# Spectral gap and gapless regime in Abrikosov–Gor'kov theory

Two energies characterize a superconductor with pair breaking: the order parameter $\Delta$, and the spectral gap $\Omega_g$, below which the density of states vanishes. Both are derived here at zero temperature as functions of the pair-breaking energy $\Gamma$. The pair breaker is a supercurrent in a diffusive wire.

## 1. Premises and conventions

**P1. Pairing.** Isotropic s-wave BCS mean field, with dimensionless coupling $\lambda$ and cutoff energy $E_D$. The order parameter at zero current is $\Delta_0$. Coupling is weak: terms that vanish for $E_D\to\infty$ at fixed $\Delta_0$ are dropped.

**P2. Diffusion.** Scattering is elastic and nonmagnetic, with diffusion constant $D$ and normal-state conductivity $\sigma$. The mean free path is long compared with the Fermi wavelength. It is short compared with $\xi=\sqrt{\hbar D/\Delta_0}$ and with the length over which the phase changes by one radian. The Usadel equation then applies.

**P3. Uniformity.** The modulus $\Delta$ and the gauge-invariant gradient $q$ of the order-parameter phase are constant along and across the wire. The magnetic field of the current is omitted.

**P4. Equilibrium at $T=0$.** The Matsubara energies $\varepsilon>0$ form a continuum, and $2\pi k_BT\sum_n\to\int d\varepsilon$.

The charge $e$ is positive, and $q$ and the current density $j$ denote magnitudes. The real energy $\omega\ge0$ is measured from the Fermi level. $N_0$ is the normal-state density of states.

Write the normal Green function as $g=\cos\theta$ and the modulus of the anomalous one as $f=\sin\theta$, with $\theta\to0$ for $\varepsilon\to\infty$. The starting equations are the Usadel equation,

$$\frac{\hbar D}{2}\nabla^2\theta-\left(\varepsilon+\frac{\hbar Dq^2}{2}\cos\theta\right)\sin\theta+\Delta\cos\theta=0, \tag{1}$$

the self-consistency condition and the supercurrent,

$$\Delta=\lambda\int_0^{E_D}\sin\theta\,d\varepsilon,\qquad j=\frac{\sigma q}{e}\int_0^\infty\sin^2\theta\,d\varepsilon, \tag{2}$$

and the density of states, obtained by analytic continuation through $\operatorname{Re}\varepsilon>0$:

$$\frac{N(\omega)}{N_0}=\operatorname{Re}\,g\big|_{\varepsilon\to-i\omega+0^+}. \tag{3}$$

## 2. The Abrikosov–Gor'kov equation

By P3, $\nabla^2\theta=0$. Define

$$\Gamma=\frac{\hbar Dq^2}{2},\qquad \zeta=\frac{\Gamma}{\Delta}. \tag{4}$$

Divide (1) by $\Delta\sin\theta$ to get $\varepsilon/\Delta=\cot\theta-\zeta\cos\theta$. Put $v=\cot\theta$, so that $g=v/\sqrt{1+v^2}$ and $f=1/\sqrt{1+v^2}$. Then

$$\frac{\varepsilon}{\Delta}=v\left(1-\frac{\zeta}{\sqrt{1+v^2}}\right),\qquad \frac{d\varepsilon}{dv}=\Delta\left[1-\frac{\zeta}{(1+v^2)^{3/2}}\right]. \tag{5}$$

**Choice of branch.** The solution starts from $v=+\infty$ at $\varepsilon=\infty$. As $v$ decreases, $\varepsilon$ first reaches zero at

$$v_0=\begin{cases}0, & \zeta\le1,\\ \sqrt{\zeta^2-1}, & \zeta>1.\end{cases} \tag{6}$$

For $v>v_0$ we have $(1+v^2)^{3/2}>\sqrt{1+v^2}>\zeta$, hence $d\varepsilon/dv>0$. So (5) maps $v_0<v<\infty$ one-to-one onto $0<\varepsilon<\infty$, and $v$ can serve as an integration variable.

**Real energies.** Substitute $\varepsilon=-i\omega$ and $v=-iu$ in (5). This gives the Abrikosov–Gor'kov equation

$$\frac{\omega}{\Delta}=u\left(1-\frac{\zeta}{\sqrt{1-u^2}}\right)\equiv X(u). \tag{7}$$

The square root is continued from its positive value on the imaginary $u$ axis. By (6), the physical branch starts at $u=iv_0$ for $\omega=0$.

Now $g=-iu/\sqrt{1-u^2}$, so $\operatorname{Re}g=\operatorname{Im}\big(u/\sqrt{1-u^2}\big)$. Equation (7) can be rearranged to $\zeta u/\sqrt{1-u^2}=u-\omega/\Delta$. For real $\omega$ and $\zeta>0$, its imaginary part gives

$$\frac{N(\omega)}{N_0}=\frac{\operatorname{Im}u}{\zeta}. \tag{8}$$

The density of states therefore vanishes at those energies where $u$ is real.

## 3. The gap edge for $0<\zeta<1$

The branch starts at $u=0$. On $0\le u<1$ the function $X$ is real, with

$$X'(u)=1-\frac{\zeta}{(1-u^2)^{3/2}},\qquad X''(u)=-\frac{3\zeta u}{(1-u^2)^{5/2}}.$$

The slope starts at $X'(0)=1-\zeta>0$, decreases monotonically, and tends to $-\infty$ as $u\to1$. Thus $X$ has a single maximum, at $u_g$. Below that maximum the inverse function $u(\omega)$ is analytic and real, and $N=0$ by (8).

The condition $X'(u_g)=0$ gives

$$1-u_g^2=\zeta^{2/3},\qquad u_g=\left(1-\zeta^{2/3}\right)^{1/2}.$$

Since $\zeta/\sqrt{1-u_g^2}=\zeta^{2/3}$, the maximum is $X(u_g)=u_g(1-\zeta^{2/3})$. The corresponding energy is

$$\boxed{\;\Omega_g=\Delta\left(1-\zeta^{2/3}\right)^{3/2}\;} \tag{9}$$

To identify (9) as the edge, we must show that states appear directly above it. Expand (7) about $u_g$, using $X''(u_g)=-3u_g\zeta^{-2/3}$:

$$\frac{\omega-\Omega_g}{\Delta}\simeq-\frac32\,u_g\,\zeta^{-2/3}\,(u-u_g)^2.$$

Below the edge the physical root has $u<u_g$:

$$u-u_g\simeq-\zeta^{1/3}\sqrt{\frac{2}{3u_g}}\,\sqrt{\frac{\Omega_g-\omega}{\Delta}}.$$

The prescription $\omega\to\omega+i0^+$ turns $\sqrt{\Omega_g-\omega}$ into $-i\sqrt{\omega-\Omega_g}$ above the edge. Then $\operatorname{Im}u>0$, and to leading order in $\omega-\Omega_g$ equation (8) gives

$$\frac{N(\omega)}{N_0}\simeq\sqrt{\frac23}\;\zeta^{-2/3}\left(1-\zeta^{2/3}\right)^{-1/4}\sqrt{\frac{\omega-\Omega_g}{\Delta}}. \tag{10}$$

The density of states rises from zero as a square root at $\Omega_g$. By (9), $\Omega_g<\Delta$ throughout $0<\zeta<1$. The gap tends to $\Delta$ for $\zeta\to0$ and to zero for $\zeta\to1$.

## 4. The gapless spectrum for $\zeta\ge1$

**At $\zeta=1$.** The linear term of (5) cancels, leaving $\varepsilon/\Delta\simeq v^3/2$ for small $v$. Hence $g\simeq v\simeq(2\varepsilon/\Delta)^{1/3}$. Continuing to $\varepsilon=\omega e^{-i\pi/2}$ supplies a factor $e^{-i\pi/6}$, so for $\omega\ll\Delta$

$$\frac{N(\omega)}{N_0}\simeq\frac{\sqrt3}{2}\left(\frac{2\omega}{\Delta}\right)^{1/3}. \tag{11}$$

There are states at arbitrarily small positive energy.

**For $\zeta>1$.** The branch starts at $u=i\sqrt{\zeta^2-1}$. Equation (8) then gives a finite density of states at the Fermi level:

$$\frac{N(0)}{N_0}=\sqrt{1-\zeta^{-2}}. \tag{12}$$

The spectrum is therefore gapless for $\Gamma\ge\Delta$. Since $\Delta$ itself depends on $\Gamma$, locating this threshold requires the self-consistency condition.

## 5. The order parameter at $T=0$

Divide the first equation of (2) by $\lambda\Delta$ and change to the variable $v$ with (5):

$$\frac1\lambda=\int_{v_0}^{v_D}\left[\frac{1}{\sqrt{1+v^2}}-\frac{\zeta}{(1+v^2)^2}\right]dv=\left[\operatorname{arsinh}v-\frac\zeta2\left(\arctan v+\frac{v}{1+v^2}\right)\right]_{v_0}^{v_D}.$$

The upper limit is $v_D=(E_D+\Gamma\cos\theta)/\Delta$, with $\theta$ taken at the cutoff. By P1, $\operatorname{arsinh}v_D\to\ln(2E_D/\Delta)$, and the round bracket tends to $\pi/2$ there. Thus

$$\frac1\lambda=\ln\frac{2E_D}{\Delta}-\operatorname{arsinh}v_0-\frac\zeta2\left(\frac\pi2-\arctan v_0-\frac{v_0}{1+v_0^2}\right). \tag{13}$$

For $\Gamma=0$ this reduces to $1/\lambda=\ln(2E_D/\Delta_0)$, that is,

$$\Delta_0=2E_D\,e^{-1/\lambda}. \tag{14}$$

Use (14) to eliminate $\lambda$ and $E_D$ from (13), and define $L(\zeta)=\ln(\Delta/\Delta_0)$. For $\zeta\le1$ we have $v_0=0$, so

$$\boxed{\;L(\zeta)=\ln\frac{\Delta}{\Delta_0}=-\frac{\pi\zeta}{4}\;} \tag{15}$$

For $\zeta>1$ we have $1+v_0^2=\zeta^2$. Then $\operatorname{arsinh}v_0=\operatorname{arcosh}\zeta$ and $\pi/2-\arctan v_0=\arcsin(1/\zeta)$, so

$$L(\zeta)=-\operatorname{arcosh}\zeta-\frac\zeta2\arcsin\frac1\zeta+\frac12\sqrt{1-\zeta^{-2}}. \tag{16}$$

The two forms agree at $\zeta=1$. Together they solve the problem in parametric form:

$$\Delta=\Delta_0\,e^{L(\zeta)},\qquad \Gamma=\Delta_0\,\zeta\,e^{L(\zeta)}. \tag{17}$$

## 6. Critical pair breaking and the gapless window

**$\Gamma$ increases with $\zeta$.** By (17), $d\ln\Gamma/d\zeta=1/\zeta+L'$. For $\zeta\le1$ this equals $1/\zeta-\pi/4$, which is positive. For $\zeta>1$, put $s=1/\zeta$ and differentiate (16):

$$-L'=\frac12\left(\arcsin s+s\sqrt{1-s^2}\right)=\int_0^s\sqrt{1-t^2}\,dt. \tag{18}$$

The integral is smaller than $s$, so $1/\zeta+L'>0$ here too. Each $\Gamma$ in the range of (17) thus belongs to one value of $\zeta$. Since $L'<0$, the order parameter falls monotonically as $\Gamma$ grows.

**End of superconductivity.** For $\zeta\to\infty$, $\operatorname{arcosh}\zeta\to\ln2\zeta$, and the last two terms of (16) tend to $-1/2$ and $+1/2$. Hence $\Delta\simeq\Delta_0/2\zeta\to0$, while $\Gamma$ tends to

$$\Gamma_c=\frac{\Delta_0}{2}. \tag{19}$$

The linearized equations give the same value. For $\Delta\to0$, equation (1) yields $\sin\theta=\Delta/(\varepsilon+\Gamma)$. Then (2) becomes $1/\lambda=\ln(E_D/\Gamma_c)$, which with (14) is (19).

**Closing of the gap.** At $\zeta=1$, equations (15) and (17) give $\Gamma=\Delta=\Delta_0e^{-\pi/4}$. The threshold is therefore

$$\boxed{\;\Gamma_g=\Delta_0\,e^{-\pi/4}=2e^{-\pi/4}\,\Gamma_c\;} \tag{20}$$

Numerically, $\Gamma_g/\Gamma_c$ = 0.912. At this point the order parameter is still 0.456 of $\Delta_0$. Under P1–P4 there are three regimes:

| Range | Order parameter | Spectrum |
|---|---|---|
| $0\le\Gamma<\Gamma_g$ | finite, eq. (15) | gapped, eq. (9) |
| $\Gamma_g\le\Gamma<\Gamma_c$ | finite, eq. (16) | gapless, eqs. (11) and (12) |
| $\Gamma\ge\Gamma_c$ | zero | normal, $N=N_0$ |

By (4) and (19), $\Gamma/\Gamma_c=(q\xi)^2$. In terms of the phase gradient, the gapless window runs from $q\xi$ = 0.955 to $q\xi=1$.

How far does the spectral gap fall below the order parameter as pair breaking grows? The plot shows $\Delta$ from (17) and $\Omega_g$ from (9) against $\Gamma/\Gamma_c$ at $T=0$, together with the straight line $\Gamma$, all in units of $\Delta_0$. The gap drops faster at first and closes at $\Gamma/\Gamma_c$ = 0.912, where the line crosses the curve of $\Delta$; the order parameter is then still 0.456 $\Delta_0$ and falls steeply to zero across the narrow gapless window.

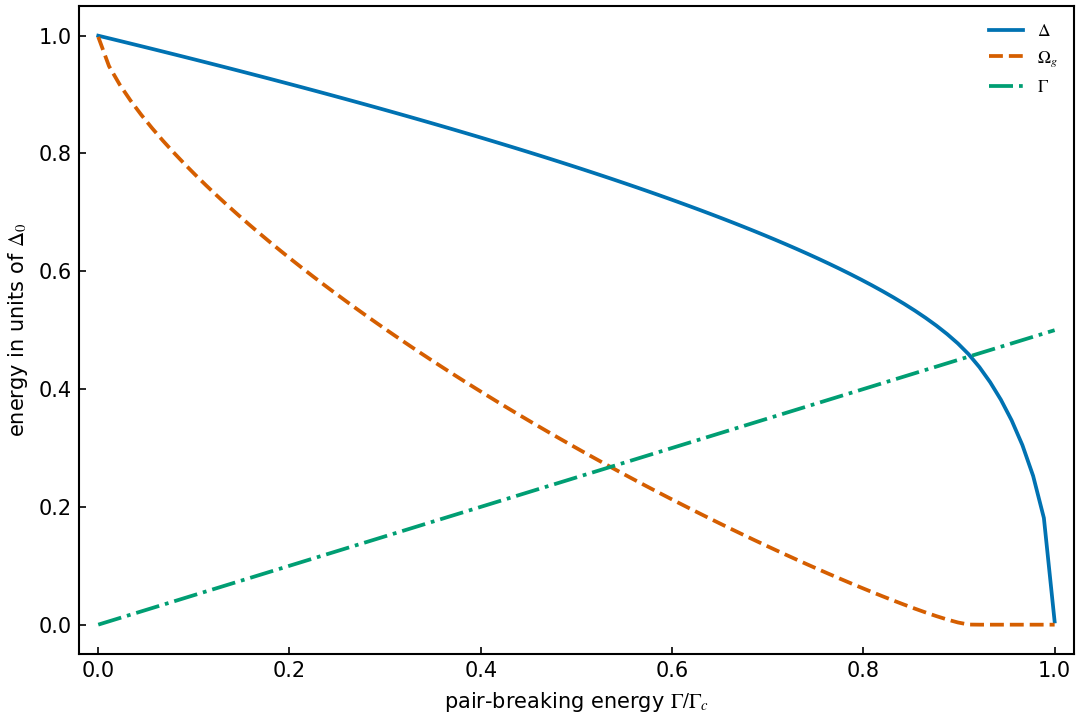

## 7. The supercurrent

Change to the variable $v$ in the second equation of (2):

$$j=\frac{\sigma q\Delta}{e}\,k(\zeta),\qquad k(\zeta)=\int_{v_0}^\infty\left[\frac1{1+v^2}-\frac{\zeta}{(1+v^2)^{5/2}}\right]dv. \tag{21}$$

The antiderivative is $\arctan v-\zeta(g-g^3/3)$, with $g=v/\sqrt{1+v^2}$. Writing $g_0=\sqrt{1-\zeta^{-2}}$ for $\zeta>1$,

$$k=\begin{cases}\dfrac\pi2-\dfrac{2\zeta}{3}, & \zeta\le1,\\ \arcsin\dfrac1\zeta-\zeta\left(\dfrac23-g_0+\dfrac{g_0^3}{3}\right), & \zeta>1.\end{cases} \tag{22}$$

The integrand of (21) is positive for $v>v_0$, so $k>0$: the gapless state carries a supercurrent. Inserting (17) and $q\xi=\sqrt{2\zeta}\,e^{L/2}$ gives

$$\frac{j}{j_0}=\sqrt{2\zeta}\;e^{3L/2}\,k(\zeta),\qquad j_0=\frac{\sigma\Delta_0}{e\xi}. \tag{23}$$

**Maximum current.** For $\zeta\le1$,

$$\frac{d\ln j}{d\zeta}=\frac1{2\zeta}-\frac{3\pi}{8}-\frac{4}{3\pi-4\zeta}.$$

This expression decreases monotonically. Setting it to zero and clearing denominators gives $\zeta^2-2b\zeta+1=0$, with $b=2/\pi+3\pi/8$. The root below 1 is

$$\zeta_m=b-\sqrt{b^2-1}. \tag{24}$$

Its value is $\zeta_m$ = 0.300. There $j/j_0$ = 0.746, $\Gamma/\Gamma_c$ = 0.475 and $\Omega_g/\Delta_0$ = 0.323.

**No further maximum for $\zeta>1$.** The integrand in (18) decreases with $t$. Its mean over $[0,s]$ is thus at least its mean over $[0,1]$, which is $\pi/4$, and so $-L'\ge\pi s/4$. Also $k'<0$, because the positive integrand of (21) falls with $\zeta$ while the lower limit rises. Hence

$$\frac{d\ln j}{d\zeta}=\frac s2+\frac32L'+\frac{k'}{k}<s\left(\frac12-\frac{3\pi}{8}\right)<0.$$

Since $q$ increases with $\zeta$, the curve $j(q)$ rises up to $\zeta_m$ and falls from there to zero at $q\xi=1$.

**Imposed current.** An electric field $E$ along the wire changes $q$ according to the Josephson relation $\hbar\dot q=2eE$, and does work at the rate $jE$ per unit volume. For an adiabatic change, the energy density $W$ therefore obeys $dW/dq=\hbar j/2e$.

At an imposed current density $j_{\rm ext}$, the potential to be minimized is $W-\hbar j_{\rm ext}q/2e$. It is stationary at $j=j_{\rm ext}$, with curvature $(\hbar/2e)\,dj/dq$. States with $\zeta>\zeta_m$ are maxima of this potential and are unstable.

Because $\zeta_m<1$, the whole gapless window lies on this unstable branch. On the stable branch $\Omega_g$ decreases with $\zeta$, since both factors in (9) do. A uniform wire at imposed current thus keeps a gap of at least 0.323 $\Delta_0$ up to its maximum current.

## 8. Numerical illustration: a model aluminium wire

Take $E_D=k_B\Theta_D$, with the Debye temperature of Al, $\Theta_D$ = 428 K (compiled value, listed by Wikipedia). The following parameters are assumed, so the results are those of the model:

- coupling $\lambda$ = 0.17;
- diffusion constant $D$ = 40 cm²/s;
- conductivity $\sigma$ = 2 × 10⁷ S/m;
- width 50 nm and thickness 20 nm, giving the cross-section $A$.

Equation (14) gives $\Delta_0$ = 0.206 meV, so that $E_D/\Delta_0$ = 179. The length $\xi$ = 113 nm exceeds both transverse dimensions. The current scale is $j_0A$ = 0.0364 mA. By (19) and (20), $\Gamma_c$ = 0.103 meV and $\Gamma_g$ = 0.0938 meV.

Impose a current $I=jA$ of 0.02 mA. Solving (23) on the rising branch gives $\zeta$ = 0.0791. The table compares this state with four others, using (9), (12), (17) and (23).

| State | $\zeta$ | $\Gamma/\Gamma_c$ | $\Delta$ (meV) | $\Omega_g$ (meV) | $N(0)/N_0$ | $I$ (mA) |
|---|---|---|---|---|---|---|
| No current | 0 | 0 | 0.206 | 0.206 | 0 | 0 |
| Imposed current | 0.0791 | 0.149 | 0.193 | 0.142 | 0 | 0.0200 |
| Maximum current | 0.300 | 0.475 | 0.162 | 0.0665 | 0 | 0.0271 |
| Gap closes (unstable) | 1 | 0.912 | 0.0938 | 0 | 0 | 0.0143 |
| Gapless (unstable) | 2 | 0.979 | 0.0503 | 0 | 0.866 | 0.00431 |

The imposed current lowers the order parameter by 6.0 % and the spectral gap by 31 %. At the maximum current of 0.0271 mA, the gap is still 0.0665 meV. It closes on the falling branch, where the current has dropped to 0.528 of its maximum and the order parameter is 0.0938 meV.